# How does the recursive Green's function algorithm avoid inverting the whole matrix?

## Question

I want to calculate coherent transport through a silicon nanowire transistor channel. I cut the wire into $N$ slices with $M$ orbitals each, so that the Hamiltonian is block tridiagonal. At each energy I need the diagonal blocks of the retarded Green's function, for the density of states, and the corner block joining the first slice to the last, for the transmission. Dense inversion takes $N^3M^3$ operations.

How does one derive the recursion that delivers these blocks in order $NM^3$ operations? What are the "left-connected" blocks, why is a second sweep needed, and in which order do the matrices stand when they do not commute? I would also like a small example with numbers.

## Answer

The algorithm follows from one formula, the inverse of a $2\times2$ block matrix. Applied to a chain that grows by one slice at a time, it gives a sweep from left to right. Applied to the complete chain, cut between two slices, it gives a sweep from right to left.

### 1. Premises and conventions

1. **Basis.** The electrons are independent and have a Hermitian Hamiltonian $H$ in an orthonormal basis. The basis is divided into slices $n=1,\dots,N$, with $N\ge2$ and $M$ orbitals in each. A *block* is an $M\times M$ matrix labelled by two slices.
2. **Coupling.** The diagonal blocks of $H$ are $h_n$. The blocks between neighbours are $V_{n,n+1}$ and $V_{n+1,n}=V_{n,n+1}^\dagger$. All other blocks vanish.
3. **Energy.** The retarded function is evaluated at $z=E+i\eta$ with $\eta>0$. A scalar added to a matrix is understood to multiply the unit matrix.
4. **Contacts.** A left lead couples to slice 1 and a right lead to slice $N$. They enter through self-energies $\Sigma_L$ and $\Sigma_R$ on those slices. The left one is $\Sigma_L=V_{1,0}\,g_L\,V_{0,1}$, where $g_L$ is the end block of the Green's function of the detached lead, and the right one is defined likewise. The broadenings $\Gamma_{L,R}=i(\Sigma_{L,R}-\Sigma_{L,R}^\dagger)$ are positive semidefinite.
5. **Cost.** Blocks are treated as dense, and the self-energies are given. One operation is a complex multiplication or division, together with any addition that accompanies it.

Absorb the self-energies into the diagonal blocks:

$$H_n=h_n+\delta_{n1}\Sigma_L+\delta_{nN}\Sigma_R .$$

The Green's function of the channel is then $G=A^{-1}$, with

$$A=\begin{pmatrix} z-H_1&-V_{1,2}&&\\ -V_{2,1}&z-H_2&\ddots&\\ &\ddots&\ddots&-V_{N-1,N}\\ &&-V_{N,N-1}&z-H_N\end{pmatrix}.\tag{1}$$

Let $A^{[n]}$ be the upper left part of $A$ that contains slices $1$ to $n$. The **left-connected block** is the last diagonal block of its inverse:

$$g_n=\Big[\big(A^{[n]}\big)^{-1}\Big]_{nn}.\tag{2}$$

For $n<N$ this is the Green's function on slice $n$ of a wire that keeps the left lead but has everything to the right of slice $n$ removed. Since $A^{[N]}=A$, the last one is a block of the full Green's function: $g_N=G_{NN}$.

### 2. The inverses exist

Take a nonzero vector $u$ on the first $n$ slices. Let $\Gamma$ be the matrix that has $\Gamma_L$ on slice 1, $\Gamma_R$ on slice $N$ and zeros elsewhere. The Hermitian $H$ contributes a real number to $u^\dagger A^{[n]}u$, and each self-energy has $(\Sigma-\Sigma^\dagger)/2i=-\Gamma_{L,R}/2$. Hence

$$\operatorname{Im}\big(u^\dagger A^{[n]}u\big)=\eta\,u^\dagger u+\tfrac12\,u^\dagger\Gamma u>0 .$$

So $A^{[n]}u$ cannot vanish. Every $A^{[n]}$, including $A$ itself, is invertible, and definition (2) makes sense.

### 3. The inverse of a partitioned matrix

Consider an invertible matrix

$$B=\begin{pmatrix}P&Q\\R&S\end{pmatrix},$$

where $P$ is square and invertible, and $S$ is square but may differ from $P$ in size. Define the Schur complement $C=S-RP^{-1}Q$. Multiplying out verifies the factorisation

$$B=\begin{pmatrix}1&0\\RP^{-1}&1\end{pmatrix}\begin{pmatrix}P&0\\0&C\end{pmatrix}\begin{pmatrix}1&P^{-1}Q\\0&1\end{pmatrix}.$$

The outer factors have unit determinant, so $\det B=\det P\,\det C$, and $C$ is invertible. Each outer factor is inverted by changing the sign of its off-diagonal part. Multiplying the three inverses in reverse order gives

$$B^{-1}=\begin{pmatrix}P^{-1}+P^{-1}QC^{-1}RP^{-1}&\;-P^{-1}QC^{-1}\\-C^{-1}RP^{-1}&C^{-1}\end{pmatrix}.\tag{3}$$

No two factors were interchanged, so (3) holds for matrices that do not commute, and it fixes the order of the factors in everything below.

### 4. The forward sweep

For $n\ge2$ apply (3) to $B=A^{[n]}$, with $P=A^{[n-1]}$ and $S=z-H_n$.

By premise 2, $Q$ is a column of blocks with a single nonzero entry, $-V_{n-1,n}$, in its last place. Likewise $R$ is a row of blocks with the single nonzero entry $-V_{n,n-1}$ in its last place. The product $RP^{-1}Q$ therefore picks out the last diagonal block of $P^{-1}$, which is $g_{n-1}$ by definition. The two minus signs cancel:

$$RP^{-1}Q=V_{n,n-1}\,g_{n-1}\,V_{n-1,n}.$$

The lower right entry of (3) says that the last diagonal block of $B^{-1}$ is $C^{-1}$. That block is $g_n$, so

$$\boxed{\begin{aligned}g_1&=(z-H_1)^{-1},\\ g_n&=\big(z-H_n-V_{n,n-1}\,g_{n-1}\,V_{n-1,n}\big)^{-1},\quad n=2,\dots,N.\end{aligned}}\tag{4}$$

All slices to the left of $n$ act on slice $n$ through one $M\times M$ matrix, which has the same form as the lead self-energy $\Sigma_L$. The size of the matrix to be inverted stays $M$ however long the chain has grown.

The determinant relation of section 3 gives $\det A^{[n]}=\det A^{[n-1]}\,\det C$, where $C$ is the bracket in (4). Thus, if the $N$ matrices inverted in (4) are nonsingular at $\eta=0$, so is every $A^{[n]}$. Under that condition the derivation also holds at real energy.

### 5. The backward sweep

For $n<N$, the block $g_n$ contains no information about the slices to the right of $n$. To restore it, apply (3) to the whole matrix, $B=A$, cut between slices $n$ and $n+1$. Now $P=A^{[n]}$, and $S$ contains slices $n+1$ to $N$. Three facts are needed:

- The single nonzero block of $Q$ is $-V_{n,n+1}$, in row $n$ and column $n+1$. The single nonzero block of $R$ is $-V_{n+1,n}$, in row $n+1$ and column $n$.
- The $(n,n)$ block of $P^{-1}$ is $g_n$.
- By the lower right entry of (3), $C^{-1}$ is the lower right part of $G$ itself. That is, $[C^{-1}]_{km}=G_{km}$ for $k,m>n$, so $C$ need not be formed.

**Diagonal blocks.** Take the $(n,n)$ block of the upper left entry of (3). The sums over intermediate slices collapse to one term, because $Q$ and $R$ have one nonzero block each:

$$G_{nn}=[P^{-1}]_{nn}+[P^{-1}]_{nn}\,(-V_{n,n+1})\,[C^{-1}]_{n+1,n+1}\,(-V_{n+1,n})\,[P^{-1}]_{nn}.$$

Inserting the second and third facts gives

$$\boxed{G_{nn}=g_n+g_n\,V_{n,n+1}\,G_{n+1,n+1}\,V_{n+1,n}\,g_n.}\tag{5}$$

The second term is the effect of the right-hand part of the wire. It requires $G_{n+1,n+1}$, which is why this sweep starts from $G_{NN}=g_N$ and runs through $n=N-1,\dots,1$.

**Off-diagonal blocks.** For $m>n$, take the $(n,m)$ block of the upper right entry of (3), and the $(m,n)$ block of the lower left entry. In each, the explicit minus sign cancels the one in $Q$ or $R$:

$$G_{nm}=g_n\,V_{n,n+1}\,G_{n+1,m},\qquad G_{mn}=G_{m,n+1}\,V_{n+1,n}\,g_n.\tag{6}$$

Setting $m=N$ in the first relation gives a closed recursion for the last column of blocks, again starting from $G_{NN}=g_N$:

$$\boxed{G_{nN}=g_n\,V_{n,n+1}\,G_{n+1,N}.}\tag{7}$$

Iterating it down to $n=1$ yields the corner block,

$$G_{1N}=g_1V_{1,2}\;g_2V_{2,3}\cdots g_{N-1}V_{N-1,N}\;g_N.\tag{8}$$

**A check of the signs.** Take $N=2$, $M=1$ and a real coupling $v$. Write $b_n=z-H_n$ and $\Delta=b_1b_2-v^2$. Equation (4) gives $g_1=1/b_1$ and $g_2=1/(b_2-v^2/b_1)=b_1/\Delta$. Equations (5) and (7) then give

$$G_{11}=\frac1{b_1}+\frac{v^2}{b_1\Delta}=\frac{b_2}{\Delta},\qquad G_{12}=\frac{v}{\Delta},$$

in agreement with Cramer's rule for the matrix with diagonal entries $b_1,b_2$ and off-diagonal entries $-v$.

### 6. Counting the operations

A product of two blocks has $M^2$ entries, each a sum of $M$ products, and costs $M^3$ operations. Gauss–Jordan inversion in place has $M$ pivot steps, each updating $M^2$ entries, and also costs $M^3$. By the same count, dense inversion of $A$ costs

$$W_{\rm dense}=(NM)^3 .$$

For the recursion, define $X_n=g_nV_{n,n+1}$ and $Y_n=V_{n+1,n}\,g_n$. The product $X_n$ occurs in (4), (5) and (7), so it is computed once and stored.

| Sweep | Step | Cost | Times performed |
|---|---|---|---|
| forward | inversion giving $g_n$ | $M^3$ | $N$ |
| forward | $X_n$ | $M^3$ | $N-1$ |
| forward | $V_{n+1,n}X_n$ | $M^3$ | $N-1$ |
| backward | $Y_n$ | $M^3$ | $N-1$ |
| backward | $X_nG_{n+1,n+1}Y_n$ | $2M^3$ | $N-1$ |
| backward | $X_nG_{n+1,N}$ | $M^3$ | $N-1$ |

The sum is $NM^3+6(N-1)M^3$, so all diagonal blocks and the whole last column cost

$$\boxed{W_{\rm rec}=(7N-6)\,M^3,\qquad \frac{W_{\rm dense}}{W_{\rm rec}}=\frac{N^3}{7N-6}.}\tag{9}$$

The ratio approaches $N^2/7$ for large $N$. The count has three further consequences.

- **Storage.** A fixed number of blocks is kept per slice, so the memory is of order $NM^2$, against $N^2M^2$ for the full inverse.
- **The other blocks.** Each of the $N(N-1)$ off-diagonal blocks follows from (6) by one product. Obtaining all of $G$ this way costs order $N^2M^3$. The linear scaling in (9) comes from asking for a number of blocks proportional to $N$.
- **Geometry.** At fixed slice thickness and density of orbitals, a wire of length $L$ and width $d$ has $N\propto L$ and $M\propto d^2$. The leading cost grows as $Ld^6$, against $L^3d^6$ for dense inversion.

### 7. What the blocks give

The density of states on slice $n$, per spin, is

$$D_n(E)=-\frac1\pi\operatorname{Im}\operatorname{Tr}G_{nn}.\tag{10}$$

For coherent transport of independent electrons, and $\eta\to0^+$, the Caroli formula gives the transmission from the corner block:

$$T(E)=\operatorname{Tr}\big[\Gamma_L\,G_{1N}\,\Gamma_R\,G_{1N}^\dagger\big].\tag{11}$$

The two backward recursions are tied together by an identity. At $\eta=0$, equation (1) gives $A-A^\dagger=i\Gamma$. Multiply by $G$ on the left and $G^\dagger$ on the right to obtain $G^\dagger-G=iG\Gamma G^\dagger$. The $(1,1)$ block of this reads

$$i\big(G_{11}-G_{11}^\dagger\big)=G_{11}\Gamma_LG_{11}^\dagger+G_{1N}\Gamma_RG_{1N}^\dagger .$$

Multiplying by $\Gamma_L$ and taking the trace turns the last term into (11), so

$$T=\operatorname{Tr}\Big[\Gamma_L\Big(i\big(G_{11}-G_{11}^\dagger\big)-G_{11}\Gamma_LG_{11}^\dagger\Big)\Big].\tag{12}$$

Equation (11) uses the end result of (7), and (12) uses the end result of (5). Their agreement is a check on both.

### 8. Numerical illustration: a model silicon nanowire channel

**The model.** Take a single isotropic conduction valley with an assumed effective mass $m^*$ of 0.2 electron masses, on a cubic grid of assumed spacing $a$ = 1 nm. The results below belong to this lattice model. The three-point difference for each second derivative gives an on-site kinetic energy $6t$ and a coupling $-t$ between neighbouring points, where $t=\hbar^2/(2m^*a^2)$ = 0.190 eV.

The grid points are $\mathbf r=a(n,p,q)$. Assume $n=1,\dots,6$ and $p,q\in\{1,2\}$, with hard walls at $p,q=0$ and $3$. This is a square wire of width 3.0 nm and channel length 6.0 nm, so the assumed grid has $N$ = 6 slices with $M$ = 4 orbitals each. Its blocks are

$$h_n=h_\perp+2t+U_n,\qquad h_\perp=4t-tK,\qquad V_{n,n+1}=V_{n+1,n}=-t .$$

Here $K$ has entry 1 between neighbouring points of the $2\times2$ cross-section and 0 elsewhere. Its eigenvectors are products of the even and odd combinations along the two transverse directions, with eigenvalues $2,0,0,-2$. The subband edges, which are the eigenvalues of $h_\perp$, are therefore $\varepsilon_\nu=2t,4t,4t,6t$.

The diagonal matrix $U_n$ holds the potential energy at the four points of slice $n$. Assume a gate-controlled barrier plus the repulsion of one ionised acceptor:

$$U(\mathbf r)=U_b\sin^2\frac{\pi n}{N+1}+\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\,|\mathbf r-\mathbf r_0|}.$$

The assumed barrier height is $U_b$ = 0.1 eV, and the assumed position of the acceptor is $\mathbf r_0=a(5/2,1/2,1/2)$. The model screens the charge with a uniform medium having the static dielectric constant of silicon, $\varepsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute). The Coulomb energy at distance $a$ is then 0.123 eV. Because the acceptor lies off the axis, it mixes the subbands, and the channel does not separate into four scalar chains.

**The leads.** Both leads are semi-infinite continuations of the wire with $U=0$, so each subband forms an independent chain in them. Adding one slice to such a lead reproduces the same lead. Its end Green's function in subband $\nu$ is therefore a fixed point of (4):

$$g_{L,\nu}=\frac1{z-\varepsilon_\nu-2t-t^2g_{L,\nu}} .$$

Substituting $g_{L,\nu}=-\lambda_\nu/t$ gives

$$\lambda_\nu+\frac1{\lambda_\nu}=2c_\nu,\qquad c_\nu=\frac{\varepsilon_\nu+2t-z}{2t}.$$

The two roots have product 1. By (6), each step deeper into the lead multiplies the Green's function by $g_{L,\nu}\,(-t)=\lambda_\nu$. For $\eta>0$ it must decay, which selects $|\lambda_\nu|<1$. In the limit $\eta\to0^+$ this root is

$$\lambda_\nu=\begin{cases}c_\nu+i\sqrt{1-c_\nu^2},&|c_\nu|<1\ \text{(open subband)},\\ c_\nu-\sqrt{c_\nu^2-1},&c_\nu>1\ \text{(closed subband)}.\end{cases}$$

The self-energy of either lead has eigenvalues $t^2g_{L,\nu}=-t\lambda_\nu$ on the eigenvectors of $h_\perp$. An open subband has broadening $2t\sqrt{1-c_\nu^2}$, and a closed one has none.

The wire with $U=0$ tests the normalisation. For an open subband, (4) gives $g_n=-\lambda_\nu/t$ for $n<N$ and $g_N=1/\big(2it\sqrt{1-c_\nu^2}\big)$. Since $|\lambda_\nu|=1$, equation (8) gives $|G_{1N}|=|g_N|$, and (11) gives a transmission of 1 for that subband.

**Results.** Choose $E$ to lie 0.15 eV above the lowest subband edge, and set $\eta=0$. Then $c_\nu$ is 0.606 for the lowest subband, 1.61 for the degenerate pair and 2.61 for the highest, so one subband is open.

The table gives $D_n$ from the two sweeps and from dense inversion of the $24\times24$ matrix $A$. Its last column shows what (10) would give with $g_n$ in place of $G_{nn}$. All entries are in states per eV and per spin.

| Slice $n$ | $D_n$ from (4) and (5) | $D_n$ from dense inversion | With $g_n$ instead |
|---|---|---|---|
| 1 | 1.8182 | 1.8182 | 0.80221 |
| 2 | 1.1975 | 1.1975 | 0.38208 |
| 3 | 0.87256 | 0.87256 | 0.16546 |
| 4 | 1.1786 | 1.1786 | 0.087838 |
| 5 | 1.8972 | 1.8972 | 0.082975 |
| 6 | 1.9520 | 1.9520 | 1.9520 |

The last column coincides with the others on slice 6, where $g_N=G_{NN}$. On the other slices it lacks the second term of (5), which the backward sweep supplies.

The transmission comes out the same by three routes:

- from (11), with the corner block of the recursion (7): $T$ = 0.218344;
- from (12), with the diagonal block of the recursion (5): $T$ = 0.218344;
- from (11), with the corner block of the dense inverse: $T$ = 0.218344.

The barrier and the acceptor together thus lower the transmission of the open subband from 1 to 0.218.

By (9), the recursion takes 2304 operations for this wire and dense inversion takes 13824, a ratio of 6.0. Dividing the grid spacing of the same wire by 5 gives $N$ = 30 and $M$ = 196. The counts per energy then become 1.54 × 10⁹ for the recursion and 2.03 × 10¹¹ for dense inversion, a ratio of 132.

The gap widens as the wire gets longer, as the plot of the operation counts against $N$ at fixed $M$ = 196 shows, with the wire of $N$ = 30 slices marked. On the logarithmic axes, dense inversion has slope 3, while the recursion (9) for the diagonal blocks and the last column approaches slope 1. The third curve adds one product from (6) for each of the remaining $(N-1)^2$ blocks, and its slope approaches 2.

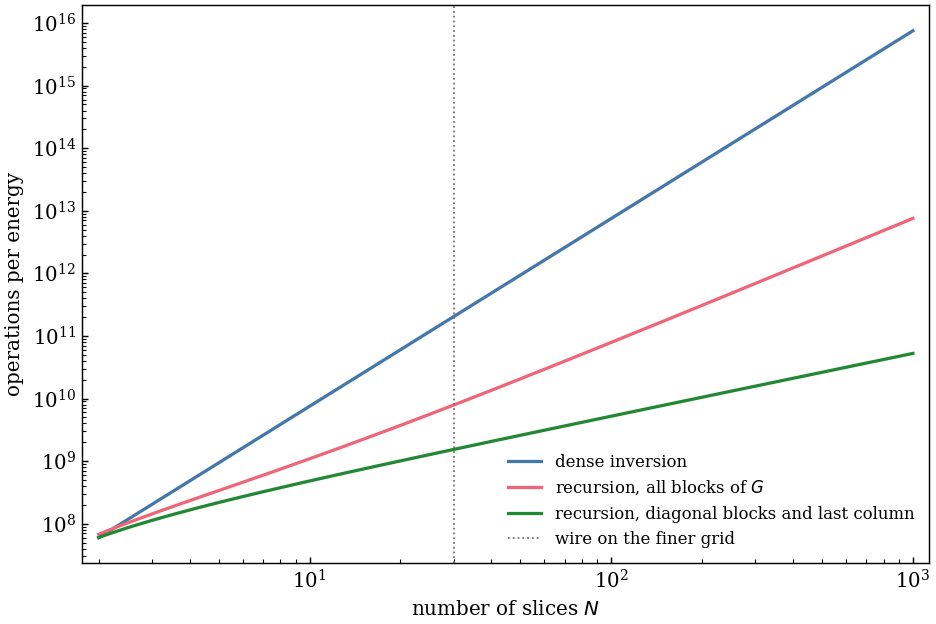

